# Avalanche at a metal-decorated threading dislocation in GaN

## Model and tip field

A metal-filled dislocation core is modelled as a conducting prolate spheroid with half-length $c$ along $z$ and equatorial radius $a$. It is isolated, carries no net charge and sits midway between the contacts of an undoped drift region of thickness $D$. GaN is treated as an isotropic, homogeneous dielectric without space charge. Far to the side of the needle the field is $E_0$ along $+z$, so the applied voltage is $V=E_0D$. Near the needle, the potential is that of an unbounded host.

Let $f=\sqrt{c^2-a^2}$ and $e=f/c$, and let $\xi$ be the sum of the distances to the two foci $z=\pm f$, divided by $2f$. The potential is

$$\phi=-E_0z\left[1-\frac{Q(\xi)}{Q(1/e)}\right],\qquad Q(\xi)=\operatorname{artanh}\frac1\xi-\frac1\xi .$$

The product $zQ(\xi)$ is a separated solution of Laplace's equation in spheroidal coordinates. It falls off as a dipole potential, so the net charge is zero. On the metal surface $\xi=1/e$, hence $\phi=0$ there. The permittivity drops out of this boundary-value problem.

On the axis above the needle $\xi=z/f$. Differentiating there and setting $z=c$ gives the tip field

$$E_t=\frac{E_0}{L},\qquad L=\frac{1-e^2}{e^3}\left(\operatorname{artanh}e-e\right).$$

For $c\gg a$, $e\to1$ and $\operatorname{artanh}e=\ln[(1+e)c/a]\to\ln(2c/a)$. Therefore

$$\frac{E_t}{E_0}\approx\frac{(c/a)^2}{\ln(2c/a)-1}.$$

The example has $a=$ 50 nm, $c=$ 250 nm and $D=$ 5000 nm. The full expression gives an enhancement of 17.9; the slender form gives 19.2. The calculations below use the full expression.

## Ionisation model

Electrons and holes share one local ionisation coefficient, $\alpha(E)=A\exp(-B/E)$. The assumed parameters are $A=$ 10⁷ cm⁻¹ and $B=$ 2.5 × 10⁷ V/cm, so the thresholds below belong to this model. Impact ionisation is its sole generation process, and carriers follow field lines.

Consider a thin tube of field lines of length $d$ carrying a steady total current $I$. Holes drift towards increasing $s$, and their current obeys $dI_p/ds=\alpha I$. If a hole current $I_0$ enters at $s=0$ and no electrons enter at $s=d$, integration gives

$$I=\frac{I_0}{1-\int_0^d\alpha\,ds}.$$

Breakdown of the tube is therefore the condition $\int_0^d\alpha\,ds=1$. In a region without a needle, the field is uniform and $d=D$. The condition becomes $\alpha(E_c)D=1$, so

$$E_c=\frac{B}{\ln(AD)}.$$

Here $E_c=$ 2.94 × 10⁶ V/cm.

## Wrong attempt

**This attempt is wrong.** It takes breakdown to begin when the largest field in the device reaches the critical field:

$$\frac{E_0}{L}=E_c\quad\Longrightarrow\quad E_0=L\,E_c .$$

This yields $E_0=$ 1.64 × 10⁵ V/cm and a breakdown voltage of 81.9 V.

## The symptom

Let $s=z-c$ be the distance from the upper tip. Differentiating the axial field gives

$$\frac{dE}{ds}=-\frac{2E_t\,c\,a^2}{(a^2+2cs+s^2)^2}<0 .$$

The field falls all the way from the tip to the contact. In the wrong attempt it starts at $E_c$, so $\alpha\le\alpha(E_c)=1/D$ on the whole axial path. That path has length $d=D/2-c$, and hence

$$\int_0^d\alpha\,ds<\frac dD<1 .$$

The attempt thus contradicts the breakdown condition on the very path it declares to be breaking down. Numerical integration of the full axial field gives an ionisation integral of 1.17 × 10⁻⁴, where breakdown needs 1.

An energy check points the same way. The tip's radius of curvature is $\rho=a^2/c=$ 10 nm. Over the first distance $\rho$ from the tip, a carrier gains less than $qE_c\rho=$ 2.94 eV from the field. Creating an electron–hole pair costs at least the band gap, 3.44 eV (compiled value, Wing 2021). This stretch alone cannot supply that energy at the field of the wrong attempt.

## The faulty line

The faulty line is $E_0/L=E_c$. The value $E_c$ was derived for a field that acts over the full thickness $D$. The tip field acts over a distance set by $\rho$, so the two values cannot be equated. The enhancement $1/L$ itself is correct.

## Mended derivation

**Step 1: field profile.** For $s\ll2c$ the term $s^2$ in the derivative can be dropped beside $2cs$. With $\rho=a^2/c$,

$$\frac{dE}{ds}\approx-\frac{2E_t}{\rho}\,\frac{1}{(1+2s/\rho)^2}
\quad\Longrightarrow\quad
E(s)\approx\frac{E_t}{1+2s/\rho}.$$

In this profile the field has halved at $s=\rho/2$ and is one third of its tip value at $s=\rho$.

**Step 2: ionisation integral.** Put $y=B/E_t$. The exponent is then linear in $s$. Extending the upper limit to infinity gives

$$\int_0^\infty A\,e^{-y(1+2s/\rho)}\,ds=\frac{A\rho}{2y}\,e^{-y}.$$

**Step 3: threshold.** Setting the integral to 1 gives $y\,e^{y}=A\rho/2$. The solution is the principal Lambert function $W_0$, defined by $W_0(x)e^{W_0(x)}=x$:

$$E_t=\frac{B}{W_0(A\rho/2)},\qquad
E_0=\frac{L\,B}{W_0(A\rho/2)}.$$

The tip radius now enters twice: through the enhancement and through the length available for multiplication.

The wrong and mended thresholds draw apart as the needle becomes thinner: the wrong one falls steeply, while the mended one levels off. Both are plotted against the equatorial radius $a$ at fixed $c=$ 250 nm and $D=$ 5000 nm, with the assumed $A$ and $B$ unchanged. The horizontal line marks the threshold without a needle, and the vertical line the radius of the example.

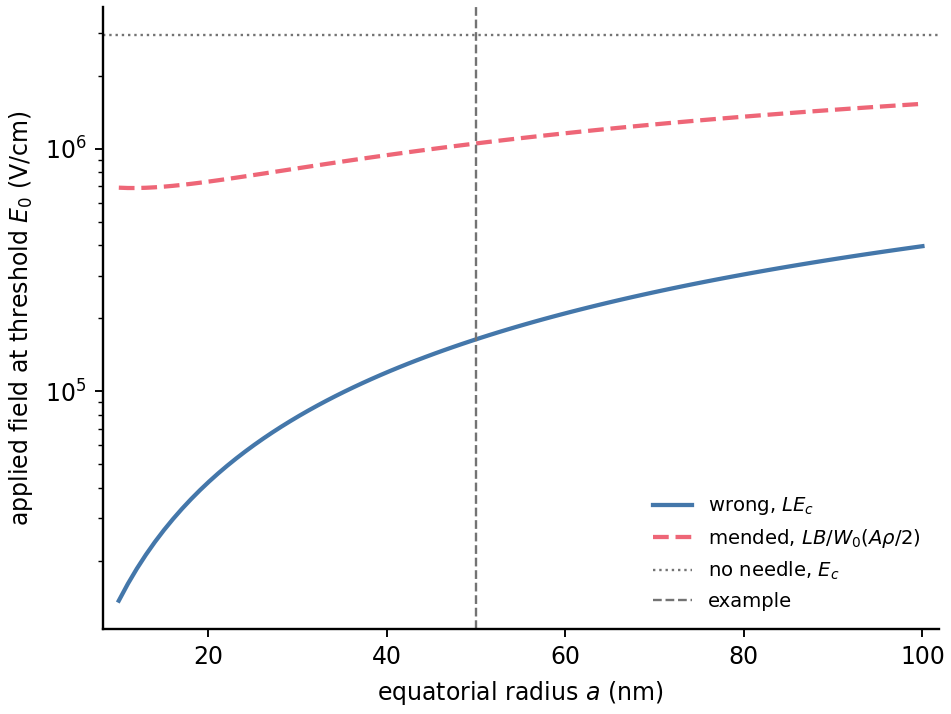

For the example, $A\rho/2=$ 5 and $W_0=$ 1.33. The required tip field is 1.88 × 10⁷ V/cm, and the corresponding applied field is 1.05 × 10⁶ V/cm.

**Step 4: check with the full axial field.** The complete expression is

$$\frac{E(z)}{E_0}=1+\frac{1}{\operatorname{artanh}e-e}\left[\frac{fz}{z^2-f^2}-\operatorname{artanh}\frac fz\right].$$

Solving $\int_0^d\alpha\,ds=1$ numerically with this field, from the tip to the contact, gives $E_0=$ 1.04 × 10⁶ V/cm. The closed form lies 0.66 % above this value.

The energy check is now passed as well. At the full-field threshold, the near-tip profile gives a gain of $qE_t\rho\ln3/2=$ 10.3 eV over the first tip radius, which exceeds the band gap.

## Size of the error

The mended row uses the full axial field.

| Criterion | Applied field (V/cm) | Voltage (V) |
|---|---|---|
| Wrong: tip field equals $E_c$ | 1.64 × 10⁵ | 81.9 |
| Mended: axial ionisation integral equals 1 | 1.04 × 10⁶ | 522 |
| No needle | 2.94 × 10⁶ | 1470 |

The wrong criterion underestimates the breakdown voltage of the axial path by a factor of 6.38. The needle still matters: in this model it lowers the threshold to 35.6 % of the value without a needle. Both statements hold for the stated geometry and the assumed ionisation parameters.